# Valley-splitting yield of a dot array in the alloy-disorder regime

A quantum-dot array passes its readout specification when the valley splitting $E_v$ of every dot exceeds a threshold $E_{\min}$. In the alloy-disorder regime $E_v$ is a random variable, so the specification is met with a certain probability, the yield. This section derives the distribution of $E_v$ from the statistics of the intervalley coupling, and from it the yield of $N$ dots.

## Premises and conventions

Angle brackets $\langle\cdot\rangle$ denote an average over realisations of the alloy disorder, $P(\cdot)$ a probability and $\ln$ the natural logarithm. The model rests on five premises.

1. **Two valley states.** The low-energy space of a dot is spanned by two orthonormal states $\psi_\pm(\mathbf r)=F(\mathbf r)\,e^{\pm ik_0z}$. They share the envelope $F$ and sit at the valley wavevectors $\pm k_0$ along the growth axis $z$. Spin and higher orbital states are left out.
2. **Disorder on atomic planes.** The alloy fluctuations enter as a real potential $V(\mathbf r)=\sum_l v_l(x,y)\,\delta(z-z_l)$, where $l$ labels the atomic planes.
3. **No deterministic coupling.** The averaged structure contributes nothing to the coupling between the valleys. This defines the alloy-disorder regime here.
4. **Gaussian planes.** The envelope-weighted plane potentials
$$g_l=\int |F(x,y,z_l)|^2\,v_l(x,y)\,dx\,dy$$
are independent real Gaussian variables with mean zero and variance $a_l^2$.
5. **Independent, equivalent dots.** The sets $\{g_l\}$ of different dots are independent of one another and have the same variances.

One further condition, circularity, is stated below in terms of the $a_l$ and $z_l$.

## From the coupling to the splitting

The intervalley coupling is the off-diagonal matrix element
$$
\Delta=\langle\psi_+|V|\psi_-\rangle=\int |F|^2e^{-2ik_0z}\,V\,d^3r=\sum_l g_l\,e^{-i\varphi_l},\qquad \varphi_l=2k_0z_l .
$$
The phase factors cancel in the diagonal elements, so both equal $\sum_l g_l$. Together with the common energy of the averaged structure they form one number $\varepsilon$. The Hamiltonian in the basis $(\psi_+,\psi_-)$ is therefore
$$
H=\begin{pmatrix}\varepsilon&\Delta\\ \Delta^*&\varepsilon\end{pmatrix}.
$$
Its characteristic equation is
$$
\det(H-\lambda)=(\varepsilon-\lambda)^2-|\Delta|^2=0 ,
$$
with the roots $\lambda_\pm=\varepsilon\pm|\Delta|$. The valley splitting is their difference,
$$
E_v=\lambda_+-\lambda_-=2|\Delta| .
$$
The common shift $\varepsilon$ drops out, although it fluctuates from dot to dot. The phase of $\Delta$ drops out as well.

## Statistics of the complex coupling

Write $\Delta=X+iY$ with
$$
X=\sum_l g_l\cos\varphi_l,\qquad Y=-\sum_l g_l\sin\varphi_l .
$$
Both are linear combinations of the same independent Gaussian variables, so $X$ and $Y$ are jointly Gaussian, and both have mean zero. Their joint distribution is fixed by three second moments. These follow from two sums,
$$
s^2\equiv\langle|\Delta|^2\rangle=\sum_l a_l^2,\qquad
q\equiv\langle\Delta^2\rangle=\sum_l a_l^2e^{-2i\varphi_l},
$$
in which the cross terms vanish because $\langle g_lg_{l'}\rangle=0$ for $l\neq l'$. Since $|\Delta|^2=X^2+Y^2$ and $\Delta^2=X^2-Y^2+2iXY$,
$$
\langle X^2\rangle=\tfrac12(s^2+\mathrm{Re}\,q),\qquad
\langle Y^2\rangle=\tfrac12(s^2-\mathrm{Re}\,q),\qquad
\langle XY\rangle=\tfrac12\,\mathrm{Im}\,q .
$$

The coupling is called circular when its distribution is unchanged by a rotation $\Delta\to e^{i\alpha}\Delta$ of the complex plane. Such a rotation leaves $s^2$ as it is and turns $q$ into $e^{2i\alpha}q$. Invariance for every $\alpha$ thus requires $q=0$. Conversely, $q=0$ makes the second moments invariant, and with them the whole zero-mean Gaussian distribution. The sixth premise is therefore
$$
q=\sum_l a_l^2e^{-4ik_0z_l}=0 .
$$

A simple profile shows how the condition can be met. Let $m$ planes, $l=0,\dots,m-1$, have equal variances $a^2$, and let $2\varphi_l$ advance by $2\pi p/m$ from one plane to the next, where $p$ is an integer that is not a multiple of $m$. Up to a constant phase factor, $q$ is then the geometric sum
$$
a^2\sum_{l=0}^{m-1}e^{-2\pi ipl/m}=a^2\,\frac{1-e^{-2\pi ip}}{1-e^{-2\pi ip/m}}=0 ,
$$
while $s^2=ma^2$. The contributions to $\langle\Delta^2\rangle$ cancel through their phases, whereas those to $\langle|\Delta|^2\rangle$ add.

With $q=0$ the variables $X$ and $Y$ are uncorrelated and have the same variance $s^2/2$. Jointly Gaussian variables that are uncorrelated are independent, so their joint density is the product
$$
f(X,Y)=\frac{1}{\sqrt{\pi}\,s}e^{-X^2/s^2}\;\frac{1}{\sqrt{\pi}\,s}e^{-Y^2/s^2}
=\frac{1}{\pi s^2}\,e^{-(X^2+Y^2)/s^2}.
$$
Note the convention: $s^2$ is the mean square of the complex modulus, which is twice the variance of either component.

## Distribution of the valley splitting

Set $X=r\cos\theta$ and $Y=r\sin\theta$, with area element $dX\,dY=r\,dr\,d\theta$. The density does not depend on $\theta$, and the angular integral gives $2\pi$. The modulus $r=|\Delta|$ has the density
$$
p_r(r)=\frac{2r}{s^2}\,e^{-r^2/s^2},\qquad r\ge0 .
$$
The splitting is $E=2r$, so $r=E/2$ and $dr=dE/2$. Conservation of probability, $p(E)\,dE=p_r(r)\,dr$, yields
$$
p(E)=\frac{E}{2s^2}\,e^{-E^2/(4s^2)},\qquad E\ge0 .
$$
This is a Rayleigh density. In the standard form $(E/\sigma^2)\,e^{-E^2/(2\sigma^2)}$ its scale parameter is $\sigma=\sqrt2\,s$.

The probability that one dot exceeds a value $E$ follows by integration. Since $p(E')=-\dfrac{d}{dE'}e^{-E'^2/(4s^2)}$,
$$
S(E)\equiv P(E_v>E)=\int_E^\infty p(E')\,dE'=e^{-E^2/(4s^2)} .
$$

**Mean.** Integration by parts with $p=-S'$ gives
$$
\langle E_v\rangle=\int_0^\infty E\,p(E)\,dE=\bigl[-E\,S(E)\bigr]_0^\infty+\int_0^\infty S(E)\,dE .
$$
The boundary term vanishes at both ends. The remaining half-line Gaussian integral is
$$
\langle E_v\rangle=\int_0^\infty e^{-E^2/(4s^2)}\,dE=\tfrac12\sqrt{4\pi s^2}=\sqrt{\pi}\,s .
$$

**Spread.** From $E_v=2|\Delta|$ the mean square is $\langle E_v^2\rangle=4s^2$. The variance is therefore $(4-\pi)s^2$, and the ratio of standard deviation to mean is
$$
\frac{\sqrt{\langle E_v^2\rangle-\langle E_v\rangle^2}}{\langle E_v\rangle}=\sqrt{\frac{4}{\pi}-1},
$$
whatever the value of $s$. Stronger disorder raises the mean and the spread by the same factor.

**Median.** Setting $S(E)=\tfrac12$ gives $E_{1/2}=2s\sqrt{\ln2}$.

**Low tail.** The inequality $1-e^{-x}\le x$ for $x\ge0$ bounds the failure probability of one dot,
$$
P(E_v\le E_{\min})=1-e^{-E_{\min}^2/(4s^2)}\le\frac{E_{\min}^2}{4s^2} .
$$
The bound is quadratic in $E_{\min}$ for a geometric reason. A dot fails when $\Delta$ falls inside a disc of radius $E_{\min}/2$ about the origin. The bound is the area $\pi E_{\min}^2/4$ of that disc times the largest value $1/(\pi s^2)$ of the density.

## Yield of the array

An array of $N$ dots passes when $E_{v,j}>E_{\min}$ for every $j=1,\dots,N$. Each $E_{v,j}$ is a function of the plane potentials of its own dot. By the fifth premise the splittings are then independent, and the joint probability factorises:
$$
Y_N=\prod_{j=1}^N P(E_{v,j}>E_{\min})=\bigl[S(E_{\min})\bigr]^N .
$$
Inserting $S$ gives the result
$$
\boxed{\,Y_N=\exp\!\left(-\frac{N\,E_{\min}^2}{4s^2}\right)\,}
$$
With $s=\langle E_v\rangle/\sqrt\pi$ it can be written in terms of the mean splitting,
$$
Y_N=\exp\!\left[-\frac{\pi N}{4}\left(\frac{E_{\min}}{\langle E_v\rangle}\right)^2\right].
$$

**The weakest dot.** The array passes when its smallest splitting exceeds the threshold. Read as a function of $E_{\min}$, the yield is thus the survival function of $\min_jE_{v,j}$. It has the form of $S$ with $s$ replaced by $s/\sqrt N$. The smallest splitting is therefore also Rayleigh distributed, with mean
$$
\Bigl\langle\min_jE_{v,j}\Bigr\rangle=\sqrt{\frac{\pi}{N}}\,s .
$$

**Number of failing dots.** Let $P_1=S(E_{\min})$ be the yield of one dot. The number $K$ of failing dots is a sum of $N$ independent yes-or-no variables, each with failure probability $1-P_1$, so it is binomial. Its mean is $\langle K\rangle=N(1-P_1)$, and the probability of at most one failure is
$$
P(K\le1)=P_1^N+N(1-P_1)P_1^{N-1}.
$$

**Required disorder strength.** Solving $Y_N\ge Y_*$ for $s$, with a target $0<Y_*<1$, gives
$$
s\ge s_*=\frac{E_{\min}}{2}\sqrt{\frac{N}{\ln(1/Y_*)}} .
$$
At fixed target and threshold, the required $s$ grows as $\sqrt N$. Solving for the array size instead gives
$$
N\le N_*=\frac{4s^2}{E_{\min}^2}\,\ln\frac1{Y_*} .
$$

**Unequal dots.** If the dots remain independent but have different mean squares $s_j^2$, the same product gives
$$
Y=\exp\!\left(-\frac{E_{\min}^2}{4}\sum_{j=1}^N\frac1{s_j^2}\right).
$$
The Cauchy–Schwarz inequality applied to the vectors $(s_j)$ and $(1/s_j)$ reads $N^2\le\sum_js_j^2\,\sum_j s_j^{-2}$. Hence
$$
\sum_j\frac1{s_j^2}\ge\frac{N}{\overline{s^2}},\qquad \overline{s^2}=\frac1N\sum_js_j^2 .
$$
For a given average $\overline{s^2}$, the yield is highest when all $s_j$ are equal. Inserting the average into the boxed formula then gives an upper bound on the yield of a non-uniform array.

## Estimating the disorder strength from measured splittings

The yield contains one disorder parameter, $s^2$. Suppose that $M$ independent dots of the same distribution have been measured, with splittings $E_1,\dots,E_M$ and no reading errors. The log-likelihood is
$$
\mathcal L(s^2)=\sum_{i=1}^M\ln\frac{E_i}{2}-M\ln s^2-\frac{1}{4s^2}\sum_{i=1}^ME_i^2 .
$$
Its derivative with respect to $s^2$ is
$$
\frac{d\mathcal L}{d(s^2)}=-\frac{M}{s^2}+\frac{1}{4s^4}\sum_iE_i^2 .
$$
It is positive below its single zero and negative above it, so the zero is the maximum:
$$
\widehat{s^2}=\frac{1}{4M}\sum_{i=1}^ME_i^2 .
$$
To find the scatter of this estimate, put $w=E_v^2/4=|\Delta|^2$. From $S(E)$ one has $P(w>t)=e^{-t/s^2}$, an exponential distribution with mean $s^2$ and variance $s^4$. The estimate is the average of $M$ independent copies of $w$. It therefore has mean $s^2$ and relative standard deviation
$$
\frac{\sqrt{\mathrm{Var}(\widehat{s^2})}}{s^2}=\frac1{\sqrt M} .
$$
An error in $s^2$ passes to the yield through
$$
\frac{d\ln Y_N}{d\ln s^2}=\frac{NE_{\min}^2}{4s^2}=\ln\frac1{Y_N},
$$
so the logarithm of the yield becomes more sensitive to the estimate as the yield falls.

## Numerical illustration: a six-dot Si/SiGe array

Consider a model Si/SiGe array of $N=$ 6 dots, in which Pauli-blockade readout is specified to require $E_v>E_{\min}=$ 50 µeV in every dot. The root-mean-square coupling is an assumed parameter, $s=$ 100 µeV. The numbers below are results of this model.

The mean splitting is $\sqrt\pi\,s=$ 177 µeV and the median is 167 µeV. The exponent for one dot is
$$
\frac{E_{\min}^2}{4s^2}=0.0625,
$$
so one dot passes with probability $P_1=$ 0.939. For the array,
$$
Y_6=\exp\!\left(-\frac{6E_{\min}^2}{4s^2}\right)=0.687.
$$
The mean splitting is 3.54 times the threshold, yet the array fails with probability 0.313. The mean of the smallest splitting is 72.4 µeV. The expected number of failing dots is 0.364, and at most one dot fails with probability 0.953.

Let the target yield be $Y_*=$ 0.9. The six-dot array then needs $s_*=$ 189 µeV, which corresponds to a mean splitting of 334 µeV. At the assumed $s$ the size limit is $N_*=$ 1.69, so a single dot meets this target and a two-dot array does not.

Solving $Y_N\ge Y_*$ for $s$ amounts to finding where the yield curve crosses the target, shown in the figure for arrays of 1, 6 and 24 dots at fixed $E_{\min}=$ 50 µeV and $Y_*=$ 0.9. At the assumed $s$ only the single-dot curve lies above the target, and the six-dot curve reaches it at $s_*=$ 189 µeV. Four times as many dots move the crossing to twice that value, as the $\sqrt N$ law requires.

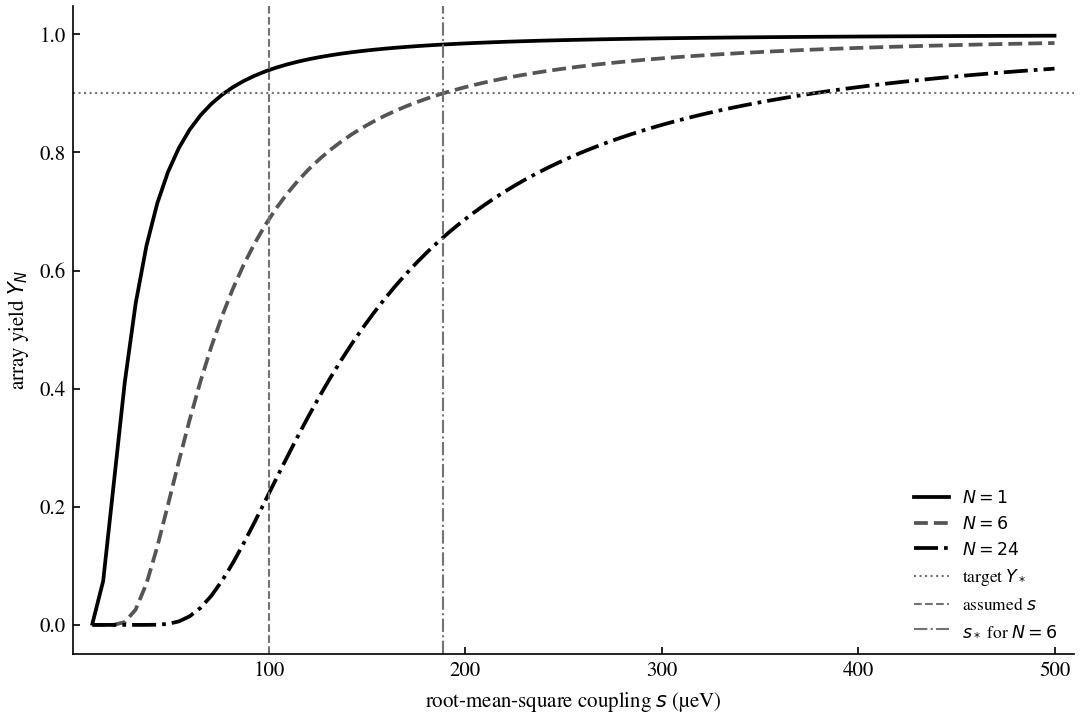

Finally, let $s^2$ be estimated from $M=$ 100 measured dots. The relative standard deviation of the estimate is 10 %. An estimate one standard deviation below the assumed $s^2$ predicts a six-dot yield of 0.659, and one standard deviation above it predicts 0.711.